\section*{Leakage benchmarking of a singlet--triplet qubit: predicting the response}

\textbf{Lecturer.} Two electrons sit in a silicon double quantum dot. The states $S$ and $T_0$ carry the qubit and span the computational subspace, with projector $\Pi_1$. The polarised triplets $T_+$ and $T_-$ span the leakage subspace, with projector $\Pi_2$. Let $p_m$ be the population of the computational subspace after $m$ gates, and $P_0$ its value before the first. The model has an assumed leakage rate $L_1=0.002$ per gate, an assumed return rate $L_2=0.008$ per gate and an assumed $P_0=0.98$. Here is the question. Change one thing at a time, and predict the sign and size of the effect on the decay and on the equilibrium population:
\begin{itemize}
\item[(a)] After each gate, a transverse field that differs between the dots rotates the two spins by opposite angles. This moves an assumed fraction $u=0.002$ of each subspace's population into the other.
\item[(b)] Instead, a reset after each gate returns leaked population with probability $r=2u=0.004$ and leaves the computational subspace alone.
\item[(c)] The pair is prepared in $T_-$, so that $P_0=0$.
\item[(d)] Each step of the sequence contains two gates in place of one.
\end{itemize}

\textbf{Student.} Before I predict anything: why should two rates be enough? There are four states, and $T_+$ need not return as readily as $T_-$.

\textbf{Lecturer.} That is what the twirl is for. Before every gate, and before every added stage in (a) and (b), we apply a random Pauli operator within each subspace, chosen independently, and a random relative sign between the subspaces. The average over these choices removes all coherences and equalises the populations within each subspace:
\begin{equation}
\rho \;\longrightarrow\; p\,\frac{\Pi_1}{2}+(1-p)\,\frac{\Pi_2}{2},
\qquad p=\mathrm{Tr}(\Pi_1\rho).
\end{equation}
One number, $p$, now describes the averaged state. If $\Lambda$ is the gate's error channel, the two rates are
\begin{equation}
L_1=\mathrm{Tr}\!\left[\Pi_2\,\Lambda(\Pi_1/2)\right],\qquad
L_2=\mathrm{Tr}\!\left[\Pi_1\,\Lambda(\Pi_2/2)\right].
\end{equation}
So $L_2$ is the mean of the return probabilities from $T_+$ and $T_-$. The premises are that $\Lambda$ preserves the trace, is the same at every gate and has no memory, that the random choices are fresh each time, that the twirling operations add no error, and that $p$ is read out without error.

\textbf{Student.} Then one gate keeps a fraction $1-L_1$ of what is inside and brings back a fraction $L_2$ of what is outside.

\textbf{Lecturer.} Yes, and that is the whole dynamics:
\begin{equation}
p_{m+1}=(1-L_1)p_m+L_2(1-p_m)=\lambda p_m+L_2,
\qquad \lambda=1-L_1-L_2 .
\end{equation}
Setting $p_{m+1}=p_m=p_\infty$ gives the fixed point. Subtracting it leaves $p_{m+1}-p_\infty=\lambda(p_m-p_\infty)$, hence
\begin{equation}
p_m=p_\infty+(P_0-p_\infty)\lambda^m,\qquad
p_\infty=\frac{L_2}{L_1+L_2}.
\end{equation}
We take $0<L_1+L_2<1$, so $0<\lambda<1$ and the deviation shrinks without changing sign. It falls by a factor $e$ in $N=-1/\ln\lambda$ gates. The decay factor $\lambda$ contains the rates through their sum, and the equilibrium $p_\infty$ contains them through their ratio, $L_1/L_2=(1-p_\infty)/p_\infty$. For our numbers, $N=99.5$ gates and $p_\infty=0.800$.

\textbf{Student.} I doubt that equilibrium. Both subspaces have two states, and you randomise everything. Shouldn't the population end at one half?

\textbf{Lecturer.} The twirl randomises within each subspace and moves nothing between them. The transfer is the gate's work. Your one half does follow if the gate is unital, meaning $\Lambda(\mathbf 1)=\mathbf 1$. Then
\begin{equation}
2=\mathrm{Tr}\!\left[\Pi_2\Lambda(\Pi_1+\Pi_2)\right]=2L_1+2(1-L_2),
\end{equation}
so $L_1=L_2$ and $p_\infty=1/2$. Our assumed rates differ, so the model's gate is not unital.

\subsection*{Predictions by reasoning}

\textbf{Student.} Then (a) first. A rotation is unitary, so it is unital, and it moves equal fractions both ways. But can you connect $u$ to the angle?

\textbf{Lecturer.} Let the spins turn by $+\theta$ and $-\theta$ about a transverse axis. Each spin flips with probability $s=\sin^2(\theta/2)$. The projector $\Pi_1$ is also the sum of the projectors on $\uparrow\downarrow$ and $\downarrow\uparrow$, so we may average over those states. One of them leaves the subspace when exactly one spin flips, and the same condition brings $\uparrow\uparrow$ or $\downarrow\downarrow$ back:
\begin{equation}
u=2s(1-s)=\tfrac12\sin^2\theta .
\end{equation}
The assumed $u$ corresponds to $\theta=0.0633$ rad.

\textbf{Student.} More traffic in both directions, so the decay is faster. The rotation by itself would settle at one half, which is below the present equilibrium, so the equilibrium drops. For the reset in (b), I would expect a slower decay, because it protects the qubit.

\textbf{Lecturer.} Your argument for (a) is sound. For (b), test it on a general added stage with leakage probability $a$ and return probability $b$. It maps $p$ to $\mu p+b$, where $\mu=1-a-b$. Placed after the gate, it gives
\begin{equation}
p_{m+1}=\mu(\lambda p_m+L_2)+b .
\end{equation}
The new decay factor is $\lambda'=\mu\lambda$. In (a), $a=b=u$. In (b), $a=0$ and $b=2u$. What is $\mu$?

\textbf{Student.} It is $1-2u$ in both. So the reset speeds up the decay by exactly as much as the noise does?

\textbf{Lecturer.} Exactly as much. The decay measures how fast the starting population is forgotten, and a return erases that memory just as a loss does. What separates the two cases is where the population goes. If the added stage acted alone, its equilibrium would be $q=b/(a+b)$. Take the fixed point of the combined step and use $\lambda p_\infty+L_2=p_\infty$:
\begin{equation}
p_\infty'-p_\infty=w\,(q-p_\infty),\qquad
w=\frac{a+b}{1-\mu\lambda}=\frac{a+b}{(a+b)+\mu(L_1+L_2)} .
\end{equation}
Since $0<w<1$ here, the new equilibrium lies between the old one and $q$.

\textbf{Student.} For the noise $q=1/2$, so the shift is negative. For the reset $q=1$, so it is positive. For the size I replace $\mu$ by 1 in the weight, which gives $w\approx 0.286$. That predicts shifts of $-0.0857$ for the noise and $+0.0571$ for the reset.

\textbf{Lecturer.} And because $\mu<1$, the true weight is larger than your estimate, so both shifts will come out slightly larger in magnitude. Estimate the decay as well. To first order in the rates, $N$ is the inverse of their sum.

\textbf{Student.} Then $N$ shrinks by the factor $(L_1+L_2)/(L_1+L_2+2u)=0.714$ in both cases. For (c), preparing $T_-$ puts the whole population outside. Surely a start that bad lowers the equilibrium?

\textbf{Lecturer.} Look at where $P_0$ enters.

\textbf{Student.} In the amplitude alone. So $\lambda$ and $p_\infty$ stay put, and the curve rises from zero instead of falling. The difference from the original curve is $-P_0\lambda^m$, with the original $P_0$. It is negative and fades at the common rate.

\textbf{Lecturer.} And (d)?

\textbf{Student.} Two gates per step should double both rates. The ratio is unchanged, so the equilibrium is too, and the decay per step is faster.

\textbf{Lecturer.} The conclusions hold, but the doubling needs a correction. Apply the recursion twice:
\begin{equation}
p_{m+2}=\lambda^2p_m+(1+\lambda)L_2 .
\end{equation}
The return rate per step is $(1+\lambda)L_2$. The sum of the rates is $1-\lambda^2=(1+\lambda)(L_1+L_2)$, so the leakage rate is $(1+\lambda)L_1$. Both grow by the factor $1+\lambda$, which is less than 2 because $\lambda<1$. The decay length is halved exactly, since $\ln\lambda^2=2\ln\lambda$.

\subsection*{The calculation}

\textbf{Lecturer.} Now put the numbers into the full formulas, without the approximations. The last column is the population after $100$ steps, and $N$ counts steps.

\begin{center}
\begin{tabular}{lcccc}
\hline
Condition & decay factor & $N$ & equilibrium & population\\
\hline
original & 0.9900 & 99.5 & 0.800 & 0.866\\
(a) noise & 0.9860 & 71.1 & 0.714 & 0.779\\
(b) reset & 0.9860 & 71.1 & 0.857 & 0.887\\
(c) start in $T_-$ & 0.9900 & 99.5 & 0.800 & 0.507\\
(d) two gates & 0.9801 & 49.7 & 0.800 & 0.824\\
\hline
\end{tabular}
\end{center}

The equilibrium shifts are $-0.0860$ in (a) and $+0.0573$ in (b), with weight $w=0.287$. The signs agree with your predictions, and the magnitudes are slightly larger, as the argument about $\mu$ required. The decay length changes by the factor $0.715$ in both cases. In (c), the difference from the original population after $100$ steps is $-0.359$.

\textbf{Student.} I still resist (b). The curve decays faster than the original, yet you call it an improvement. Could the reset hurt at short times and pay off later?

\textbf{Lecturer.} Compare the two curves from the same $P_0$. Write the gate as $g(p)=\lambda p+L_2$. Since $L_1>0$ and $L_2<1$, $g(p)<1$ for every population $p$. The reset then adds the positive amount $r[1-g(p)]$, so its curve is higher after the first step. Because $\lambda>0$, the gate maps a higher population to a higher one, and the reset adds to it again. By induction, the reset curve is higher after every step.

This induction from a common start can be followed in the plot of the population against the number of steps, with $P_0=0.98$, $L_1=0.002$, $L_2=0.008$, $u=0.002$ and $r=0.004$ held fixed. The three curves leave the same point, and from then on the reset curve stays above the original and the noise curve below it. The noise and reset curves share one decay factor but level off at different populations.

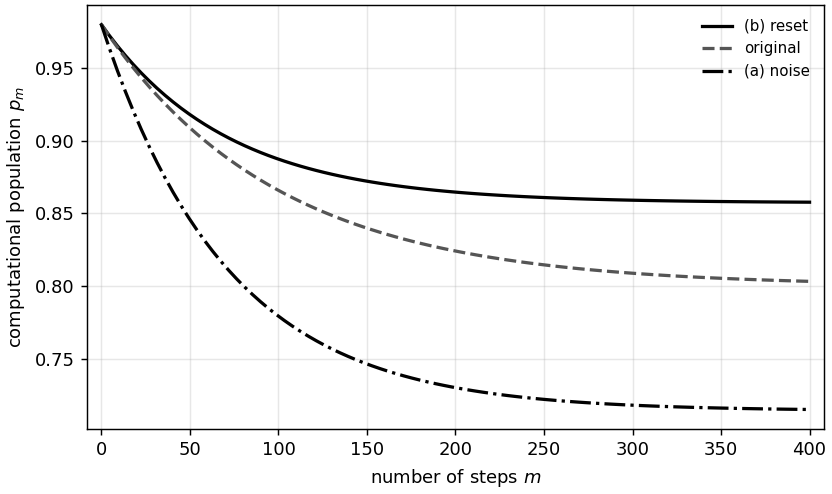

\textbf{Student.} So if someone hands me the decay factor alone, I can't tell the noisy device from the one with reset.

\textbf{Lecturer.} Not from that number. With the equilibrium as well, you can solve for both rates:
\begin{equation}
L_1=(1-\lambda)(1-p_\infty),\qquad L_2=(1-\lambda)\,p_\infty .
\end{equation}
Use the values of the whole step, gate plus added stage.

\textbf{Student.} For (a) I get a leakage rate of $0.00399$ and a return rate of $0.00997$. For (b) they are $0.00199$ and $0.01197$. Both pairs add up to $0.01396$.

\textbf{Lecturer.} That common sum is what the decay reports. The equilibrium divides it: the noise raised both rates, while the reset raised the return rate and lowered the net leakage rate to $(1-r)L_1$, because it catches part of the population that has just leaked.